# Two weakly coupled linear potentials: the Airy formula

**Model.** A particle of reduced mass $\mu$ moves on the line $-\infty<x<\infty$. There are two diabatic states, with no derivative coupling, potentials $U_i=-F_ix$ and a constant real coupling $V>0$:

$$-\frac{\hbar^2}{2\mu}\Psi_1''-F_1x\,\Psi_1+V\Psi_2=E\Psi_1,\qquad -\frac{\hbar^2}{2\mu}\Psi_2''-F_2x\,\Psi_2+V\Psi_1=E\Psi_2. \tag{1}$$

Position $x$ and energy $E$ are measured from the crossing point. The forces $F_i=-dU_i/dx$ are nonzero and unequal. Their signs $s_i=\pm1$ may be equal or opposite. Define

$$F=\sqrt{|F_1F_2|},\qquad \Delta F=|F_1-F_2|,\qquad |v|=\sqrt{2|E|/\mu},$$

so that $|1/F_1-1/F_2|=\Delta F/F^2$. The probability $P$ is that of entering in state 1 and leaving in state 2, for the complete collision.

**Airy function.** For real $y$,

$$\mathrm{Ai}(y)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{\pm i(t^3/3+yt)}\,dt, \tag{2}$$

with either sign in the exponent. For $y\gg1$,

$$\mathrm{Ai}(-y)\simeq\frac{\sin\left(\frac23y^{3/2}+\frac\pi4\right)}{\sqrt\pi\,y^{1/4}},\qquad \mathrm{Ai}(y)\simeq\frac{\exp\left(-\frac23y^{3/2}\right)}{2\sqrt\pi\,y^{1/4}}. \tag{3}$$

## Problem 1. One linear potential

For $V=0$, find the states normalised to $\delta(E-E')$, in momentum space and in coordinate space. Give their form far from the turning point.

**Solution.** Take $\Psi(x)=(2\pi\hbar)^{-1/2}\int\phi(p)\,e^{ipx/\hbar}dp$, so that $x\to i\hbar\,d/dp$. The Schrödinger equation becomes first order:

$$\frac{p^2}{2\mu}u_i-i\hbar F_i\frac{du_i}{dp}=Eu_i.$$

Its solution is

$$u_i(p)=\frac{e^{i\theta_i(p)}}{\sqrt{2\pi\hbar|F_i|}},\qquad \theta_i=\frac1{\hbar F_i}\left(Ep-\frac{p^3}{6\mu}\right). \tag{4}$$

In the product of two such states the cubic terms cancel. What remains is $(2\pi\hbar|F_i|)^{-1}\int e^{i(E-E')p/\hbar F_i}dp=\delta(E-E')$, the required normalisation.

Transform back with $p=\hbar k_it$ and use (2):

$$\psi_i(x)=\frac{k_i}{\sqrt{|F_i|}}\,\mathrm{Ai}\left(-\frac{k_i(E+F_ix)}{|F_i|}\right),\qquad k_i=\left(\frac{2\mu|F_i|}{\hbar^2}\right)^{1/3}. \tag{5}$$

The turning point is $x_i=-E/F_i$. Introduce the modulus of the local momentum and the action counted from the turning point, in units of $\hbar$:

$$|p_i|=\sqrt{2\mu|E-U_i|},\qquad W_i(x)=\frac1\hbar\left|\int_{x_i}^{x}|p_i|\,dx'\right|.$$

If $y$ is the modulus of the Airy argument in (5), then $|p_i|=\hbar k_i\sqrt y$ and $W_i=\frac23y^{3/2}$. For $W_i\gg1$, (3) gives the WKB forms

$$\psi_i\simeq\sqrt{\frac{2\mu}{\pi\hbar|p_i|}}\,\sin\left(W_i+\frac\pi4\right)\ \text{(allowed side)},\qquad \psi_i\simeq\sqrt{\frac{\mu}{2\pi\hbar|p_i|}}\,e^{-W_i}\ \text{(forbidden side)}. \tag{6}$$

## Problem 2. The coupled equations

Reduce (1) to two first-order equations with two dimensionless parameters. State the boundary conditions and show that probability is conserved.

**Solution.** In momentum space put $\phi_i=c_i(p)\,u_i(p)$. The terms without $V$ or $dc_i/dp$ cancel by Problem 1, leaving

$$i\hbar F_1u_1\frac{dc_1}{dp}=Vu_2c_2,\qquad i\hbar F_2u_2\frac{dc_2}{dp}=Vu_1c_1.$$

The ratio $u_1/u_2$ carries the phase

$$\theta_1-\theta_2=\sigma\,\frac{\Delta F}{\hbar F^2}\left(Ep-\frac{p^3}{6\mu}\right),\qquad \sigma=\operatorname{sign}\left(\frac1{F_1}-\frac1{F_2}\right).$$

Set $p=p_0t$ and choose $p_0$ so that the cubic term becomes $t^3/3$. This fixes a momentum scale and an energy scale:

$$p_0=\left(\frac{2\mu\hbar F^2}{\Delta F}\right)^{1/3},\qquad E_0=\frac{p_0^2}{2\mu}=\left(\frac{\hbar^2F^4}{2\mu\,\Delta F^2}\right)^{1/3}. \tag{7}$$

With the reduced energy $z=E/E_0$ and the reduced coupling $g=Vp_0/(\hbar F)$,

$$\frac{dc_1}{dt}=-is_1g\,e^{-i\sigma\Phi}c_2,\qquad \frac{dc_2}{dt}=-is_2g\,e^{i\sigma\Phi}c_1,\qquad \Phi=zt-\frac{t^3}3. \tag{8}$$

A constant force carries probability along the $p$ axis with current $F_i|\phi_i|^2=s_i|c_i|^2/(2\pi\hbar)$. Channel $i$ therefore comes in at $t=-s_i\infty$ and goes out at $t=+s_i\infty$. The boundary conditions and the probability are

$$c_1^{\rm in}=1,\qquad c_2^{\rm in}=0,\qquad P=|c_2^{\rm out}|^2.$$

Put $w=c_1^*c_2e^{-i\sigma\Phi}$. From (8),

$$\frac{d}{dt}\left(s_1|c_1|^2+s_2|c_2|^2\right)=2g\,\mathrm{Re}\left[-i(w+w^*)\right]=0.$$

For either sign, the change of $s_i|c_i|^2$ from $t=-\infty$ to $+\infty$ equals $|c_i^{\rm out}|^2-|c_i^{\rm in}|^2$. Hence $|c_1^{\rm out}|^2+|c_2^{\rm out}|^2=1$.

## Problem 3. Lowest order in the coupling

(a) Find $P$ to lowest order in $V$, in terms of

$$\varepsilon=\frac{E\,\Delta F}{2VF},\qquad \beta=\frac{4V}{\hbar}\sqrt{\frac{\mu V}{F\,\Delta F}}.$$

(b) Relate $P$ to the overlap of the uncoupled states.

(c) Evaluate $P$ at the crossing energy, and locate its first maximum and first zero.

**Solution.** (a) Iterate (8) in powers of $g$ at fixed $z$, starting from $c_1=1$, $c_2=0$. Each iteration changes the channel, so $c_2$ is odd in $g$. The direction of integration, from $-s_2\infty$ to $s_2\infty$, cancels the factor $s_2$:

$$c_2^{\rm out}=-ig\int_{-\infty}^{\infty}e^{i\sigma(zt-t^3/3)}dt+O(g^3)=-2\pi ig\,\mathrm{Ai}(-z)+O(g^3).$$

Convert the parameters with (7):

$$g^3=\frac{2\mu V^3}{\hbar^2F\,\Delta F}=\frac{\beta^2}8,\qquad 2g\varepsilon=\frac{Ep_0\,\Delta F}{\hbar F^2}=\frac{2\mu E}{p_0^2}=z.$$

Thus $g=\frac12\beta^{2/3}$ and $z=\varepsilon\beta^{2/3}$. To lowest order, $P=4\pi^2g^2\mathrm{Ai}^2(-z)$, or

$$\boxed{P=\pi^2\beta^{4/3}\,\mathrm{Ai}^2\left(-\varepsilon\beta^{2/3}\right)} \tag{9}$$

The premises are linear potentials, constant coupling and $\beta\ll1$ at fixed $z$. The formula covers equal and opposite signs of the forces. The prefactor is proportional to $V^2$, and the argument $-E/E_0$ is independent of $V$.

(b) The overlap at equal energies follows from (4) and (2):

$$I=\int\psi_2\psi_1\,dx=\int u_2^*u_1\,dp=\frac{p_0}{2\pi\hbar F}\int e^{i\sigma\Phi}dt=\frac gV\,\mathrm{Ai}(-z).$$

Comparison with (9) gives

$$P=4\pi^2V^2I^2. \tag{10}$$

(c) Since $\mathrm{Ai}(0)=3^{-2/3}/\Gamma(2/3)$, the probability at $E=0$ is finite:

$$P(0)=\frac{\pi^2\beta^{4/3}}{3^{4/3}\,\Gamma^2(2/3)}.$$

The coefficient of $\beta^{4/3}$ is 1.244. The first maximum lies at the first zero of $\mathrm{Ai}'(-z)$, which is $z$ = 1.019, above the crossing. There $P/\beta^{4/3}$ = 2.832. The first zero of (9) lies at $z$ = 2.338.

## Problem 4. Far above the crossing

Reduce (9) for $z\gg1$. Express the phase through classical actions and compare the result with the Landau–Zener formula.

**Solution.** Two combinations occur in (3), for either sign of $E$. The first follows from $\sqrt{|z|}=\mu|v|/p_0$:

$$\eta\equiv\frac{\pi g^2}{\sqrt{|z|}}=\frac{2\pi V^2}{\hbar|v|\,\Delta F}. \tag{11}$$

The second is $S\equiv\frac23|z|^{3/2}$. The action on curve $i$ between its turning point and the crossing is

$$S_i=W_i(0)=\frac{2\sqrt{2\mu}\,|E|^{3/2}}{3\hbar|F_i|}.$$

By (7),

$$S=\frac{2\sqrt{2\mu}\,|E|^{3/2}}{3\hbar}\left|\frac1{F_1}-\frac1{F_2}\right|=\begin{cases}|S_1-S_2|,&F_1F_2>0,\\ S_1+S_2,&F_1F_2<0.\end{cases} \tag{12}$$

The oscillating form in (3) now gives

$$P\simeq4\eta\,\sin^2\left(S+\frac\pi4\right),\qquad E\gg E_0. \tag{13}$$

The two interfering terms come from the stationary points of $\Phi$, at $t=\pm\sqrt z$. These correspond to $p=\pm\mu|v|$, the two classical momenta at $x=0$. At these points $\Phi=\pm S$, and each contributes an amplitude of modulus $g\sqrt{2\pi/|\Phi''|}=\sqrt\eta$.

The Landau–Zener probability of changing diabatic state in one passage at constant speed is $1-e^{-\eta}$, which is $\eta$ to lowest order. The average of (13) over the phase is $2\eta$, the sum for two passages. As $E\to0$ this average diverges as $|E|^{-1/2}$, whereas (9) tends to $P(0)$.

## Problem 5. Far below the crossing

(a) Reduce (9) for $z\ll-1$.

(b) For $F_1<0<F_2$, obtain the same limit from the overlap in coordinate space, in a way that allows the potentials to be curved.

**Solution.** (a) The decaying form in (3) gives $\mathrm{Ai}^2(|z|)\simeq e^{-2S}/(4\pi\sqrt{|z|})$. With (11),

$$\boxed{P\simeq\frac{2\pi V^2}{\hbar|v|\,\Delta F}\,e^{-2S}},\qquad E\ll-E_0. \tag{14}$$

The crossing now lies in the forbidden region of both curves, and $|v|$ is the modulus of the imaginary velocity there. The tunnelling action $S$ is given by (12).

- Opposite signs: the turning points lie on either side of the crossing. The path runs under curve 1 to $x=0$ and on under curve 2, and the actions add.
- Equal signs: the turning points lie on the same side of the crossing, and $S$ is the difference of the two actions.

(b) Here $x_1<0<x_2$. Assume $S_1,S_2\gg1$ and use the WKB tails (6) between the turning points, with $|p_i|$ and $W_i$ taken on the actual curves:

$$I\simeq\frac{\mu}{2\pi\hbar}\int\frac{e^{-(W_1+W_2)}}{\sqrt{|p_1||p_2|}}\,dx.$$

The derivative of $W_1+W_2$ is $(|p_1|-|p_2|)/\hbar$. It vanishes where $U_1=U_2$, at the crossing. There $|p_i|=\mu|v|$ and $d|p_i|/dx=-F_i/|v|$, so

$$(W_1+W_2)''=\frac{\Delta F}{\hbar|v|}>0.$$

Laplace's method gives

$$I\simeq\frac{e^{-(S_1+S_2)}}{2\pi\hbar|v|}\sqrt{\frac{2\pi\hbar|v|}{\Delta F}}=\frac{e^{-(S_1+S_2)}}{\sqrt{2\pi\hbar|v|\,\Delta F}}. \tag{15}$$

Inserted in (10), this reproduces (14). The prefactor is fixed by $|v|$ and by the forces at the crossing. At this order, curvature of the potentials enters through the actions $S_i$.

## Problem 6. From a probability to a level width

Let curve 1 be a well, crossed on its outer limb by a repulsive curve 2 at the energy $E_c$. Find the predissociation width of a vibrational level $E_n$ with classical period $T_n=2\pi/\omega_n$.

Assume that the width is small compared with the level spacing and that the bound state may be normalised semiclassically. Keep the contribution of the outer crossing to the overlap, and replace both curves there by their tangents.

**Solution.** Let $\chi_n$ be the bound state, normalised to unity, and $\psi_2$ the energy-normalised continuum state at the same energy. Fermi's golden rule gives the full width

$$\Gamma_n=2\pi V^2\left|\int\chi_n\psi_2\,dx\right|^2. \tag{16}$$

Inside the well $\chi_n\simeq C|p_1|^{-1/2}\sin(W_1+\pi/4)$, with $W_1$ counted from the outer turning point. Replace $\sin^2$ by $\frac12$ and use $\int dx/|p_1|=T_n/(2\mu)$ between the turning points. Normalisation then gives $C^2=4\mu/T_n$.

The corresponding squared constant in (6) is $2\mu/(\pi\hbar)$. The ratio of the two is $2\pi\hbar/T_n=\hbar\omega_n$, so on the outer limb

$$\chi_n\simeq\sqrt{\hbar\omega_n}\,\psi_1.$$

Hence $\Gamma_n=2\pi V^2\hbar\omega_nI^2$. With (10) and (9),

$$\Gamma_n=\frac{\hbar\omega_n}{2\pi}P=\frac\pi2\,\hbar\omega_n\,\beta^{4/3}\,\mathrm{Ai}^2\left(-\frac{E_n-E_c}{E_0}\right). \tag{17}$$

The decay rate is $\Gamma_n/\hbar=P/T_n$: one collision, with probability $P$, in each vibrational period. The ratio of width to spacing is $P/2\pi$. For several mutually uncoupled continua the golden-rule widths add.

## Problem 7. Predissociation of the OH A state by quartet states

Model the A state of OH as a bound doublet with a Morse curve in the internuclear distance $R$:

$$U_1=Dy^2,\qquad y=1-e^{-\alpha(R-R_e)}.$$

The assumed parameters are the depth $D$ = 2.5 eV and the harmonic quantum $\hbar\omega_e$ = 0.4 eV. The atomic masses are 15.995 amu and 1.008 amu. Rotation, fine structure and radiative decay are left out.

Two repulsive quartet states, a and b, are modelled as mutually uncoupled straight lines $U_2=E_c-F_2(R-R_c)$. Each meets the outer limb at its own $R_c$. Energies are counted from the Morse minimum. A spin-free Hamiltonian commutes with the total electron spin and does not connect a doublet with a quartet, so $V$ stands for a spin–orbit matrix element, taken as constant.

| Assumed parameter | Quartet a | Quartet b |
|---|---|---|
| $E_c$ (eV) | 1.2 | 1.5 |
| $F_2$ (eV/Å) | 4 | 5 |
| $V$ (meV) | 2 | 4 |

Find the partial widths and the predissociation lifetimes of the levels $n=1$ to $4$ from (17). All results rest on the assumed parameters and are those of the model.

**Solution.** The reduced mass is $\mu$ = 0.9482 amu. Define

$$\alpha=\omega_e\sqrt{\frac{\mu}{2D}},\qquad \lambda=\frac{2D}{\hbar\omega_e}=\frac{\sqrt{2\mu D}}{\hbar\alpha}.$$

Their values are $\alpha$ = 2.69 Å$^{-1}$ and $\lambda$ = 12.5. With $R$ extended over the whole line, the Morse levels and classical frequencies are

$$E_n=\hbar\omega_e\left(n+\tfrac12\right)\left(1-\frac{n+\frac12}{2\lambda}\right),\qquad \hbar\omega_n=\frac{dE_n}{dn}=\hbar\omega_e\left(1-\frac{n+\frac12}{\lambda}\right).$$

At a crossing $y_c=\sqrt{E_c/D}$, so that

$$\alpha(R_c-R_e)=-\ln(1-y_c),\qquad F_1=-2\alpha D\,y_c(1-y_c).$$

The forces have opposite signs, and $\Delta F=|F_1|+F_2$. The distance $R_e$ drops out.

| Derived quantity | Quartet a | Quartet b |
|---|---|---|
| Magnitude of $F_1$ (eV/Å) | 2.87 | 2.35 |
| $\Delta F$ (eV/Å) | 6.87 | 7.35 |
| $F$ (eV/Å) | 3.39 | 3.43 |
| $E_0$ (eV) | 0.183 | 0.178 |
| $\beta$ | 0.00112 | 0.00304 |

Both crossings satisfy $\beta\ll1$. Equation (17), with $z=(E_n-E_c)/E_0$ and the lifetime $\tau=\hbar/(\Gamma_a+\Gamma_b)$, gives:

| $n$ | $E_n$ (eV) | $\hbar\omega_n$ (eV) | $z_a$ | $z_b$ | $\Gamma_a$ (eV) | $\Gamma_b$ (eV) | $\tau$ (s) |
|---|---|---|---|---|---|---|---|
| 1 | 0.564 | 0.352 | -3.47 | -5.26 | 4.77 × 10⁻¹⁰ | 8.64 × 10⁻¹³ | 1.38 × 10⁻⁶ |
| 2 | 0.900 | 0.320 | -1.64 | -3.37 | 2.05 × 10⁻⁷ | 2.42 × 10⁻⁹ | 3.17 × 10⁻⁹ |
| 3 | 1.204 | 0.288 | 0.02 | -1.66 | 6.82 × 10⁻⁶ | 6.52 × 10⁻⁷ | 8.80 × 10⁻¹¹ |
| 4 | 1.476 | 0.256 | 1.51 | -0.13 | 9.96 × 10⁻⁶ | 1.81 × 10⁻⁵ | 2.34 × 10⁻¹¹ |

- Levels 1 and 2 lie below both crossings and decay by tunnelling. For $n=1$ and quartet a, $S$ = 4.31 and $\eta$ = 4.89 × 10⁻⁵. The limit (14) gives $P$ = 8.77 × 10⁻⁹, against 8.52 × 10⁻⁹ from (9).
- Level 3 lies 4.0 meV above crossing a, well within $E_0$ of it. Equation (9) gives $P$ = 1.49 × 10⁻⁴. The condition $E\gg E_0$ of (13) is not met, and the Landau–Zener average $2\eta$ is larger by a factor of 8.3.
- Quartet a gives the larger partial width for $n=1$ to $3$. At $n=4$ quartet b takes over, with 65 % of the decay.
- The lifetime falls from each level to the next. For the broadest level, $n=4$, the ratio of total width to spacing is 1.1 × 10⁻⁴, which meets the small-width premise of Problem 6.

## Problem 8. The tangent approximation in the OH model

Evaluate (16) with the Morse eigenfunctions and compare with the widths of Problem 7. Account for the difference at $n=1$ by means of (15).

**Solution.** With $\xi=2\lambda e^{-\alpha(R-R_e)}$ and $b=2\lambda-2n-1$, the normalised Morse eigenfunctions are

$$\chi_n=\sqrt{\frac{\alpha\,b\,n!}{\Gamma(2\lambda-n)}}\;\xi^{b/2}e^{-\xi/2}L_n^{(b)}(\xi).$$

Here $L_n^{(b)}$ is the associated Laguerre polynomial and $\Gamma(\cdot)$ the gamma function. The quartet curves are straight, so $\psi_2$ is (5) with $x=R-R_c$ and $E=E_n-E_c$. Numerical integration of (16) gives widths $\Gamma^{\rm M}$ and lifetimes $\tau^{\rm M}$:

| $n$ | $\Gamma_a^{\rm M}/\Gamma_a$ | $\Gamma_b^{\rm M}/\Gamma_b$ | $\tau^{\rm M}$ (s) |
|---|---|---|---|
| 1 | 1.60 | 7.64 | 8.52 × 10⁻⁷ |
| 2 | 1.10 | 2.21 | 2.85 × 10⁻⁹ |
| 3 | 1.01 | 1.17 | 8.63 × 10⁻¹¹ |
| 4 | 0.952 | 1.00 | 2.38 × 10⁻¹¹ |

For level 3, which lies next to crossing a, the integral differs from the Airy width $\Gamma_a$ by 0.50 %. For level 1 the Airy formula underestimates both partial widths.

The comparison of (17) with the integral (16) is plotted against energy for the parameters of Problem 7: the curves are the Airy widths, with $\hbar\omega_n$ continued between the levels as $\hbar\omega_e\sqrt{1-E/D}$, and the points are the Morse results for $n=1$ to $4$. The widths pass smoothly through the crossings at 1.2 eV and 1.5 eV and fall by orders of magnitude on the tunnelling side. The points lie close to the curves near each crossing and rise above them further below it, by factors of 1.60 for quartet a and 7.64 for quartet b at $n=1$.

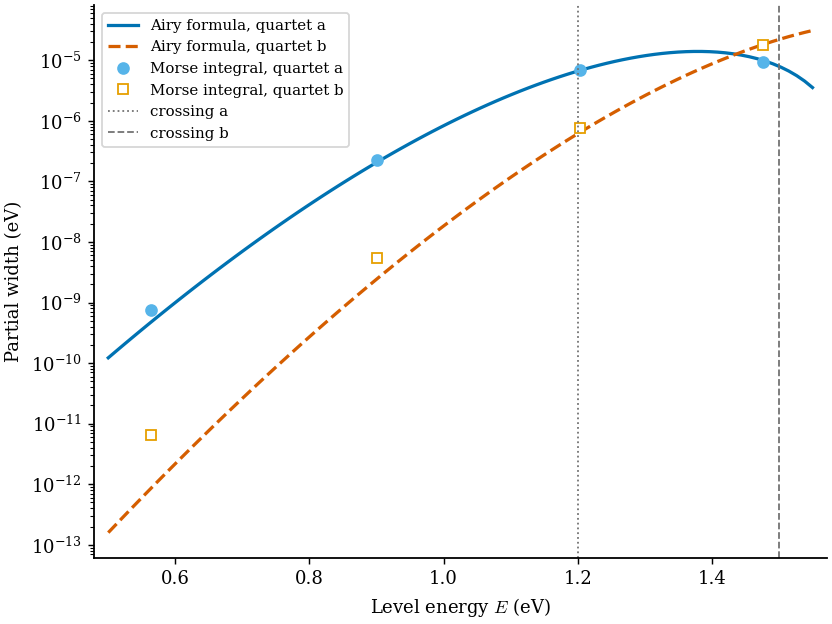

By (15), curvature leaves the prefactor unchanged and replaces the tangent action $S_1$ by the action under the Morse curve. With $y_n=\sqrt{E_n/D}$ and $dR=dy/[\alpha(1-y)]$, that action is

$$S_1^{\rm M}=\lambda\int_{y_n}^{y_c}\frac{\sqrt{y^2-y_n^2}}{1-y}\,dy.$$

The action $S_2$ under the straight quartet curve is unchanged, so

$$\frac{\Gamma^{\rm M}}{\Gamma}\simeq\exp\left[2\left(S_1-S_1^{\rm M}\right)\right].$$

For $n=1$:

| Quartet | $S_1$ | $S_1^{\rm M}$ | $\exp[2(S_1-S_1^{\rm M})]$ | $\Gamma^{\rm M}/\Gamma$ by integration |
|---|---|---|---|---|
| a | 2.51 | 2.29 | 1.57 | 1.60 |
| b | 5.47 | 4.46 | 7.48 | 7.64 |

The Morse action is smaller than the tangent action at both crossings. Corrected by this difference, the Airy formula reproduces both golden-rule partial widths of the model's $n=1$ level, the larger deviation being 2.4 %.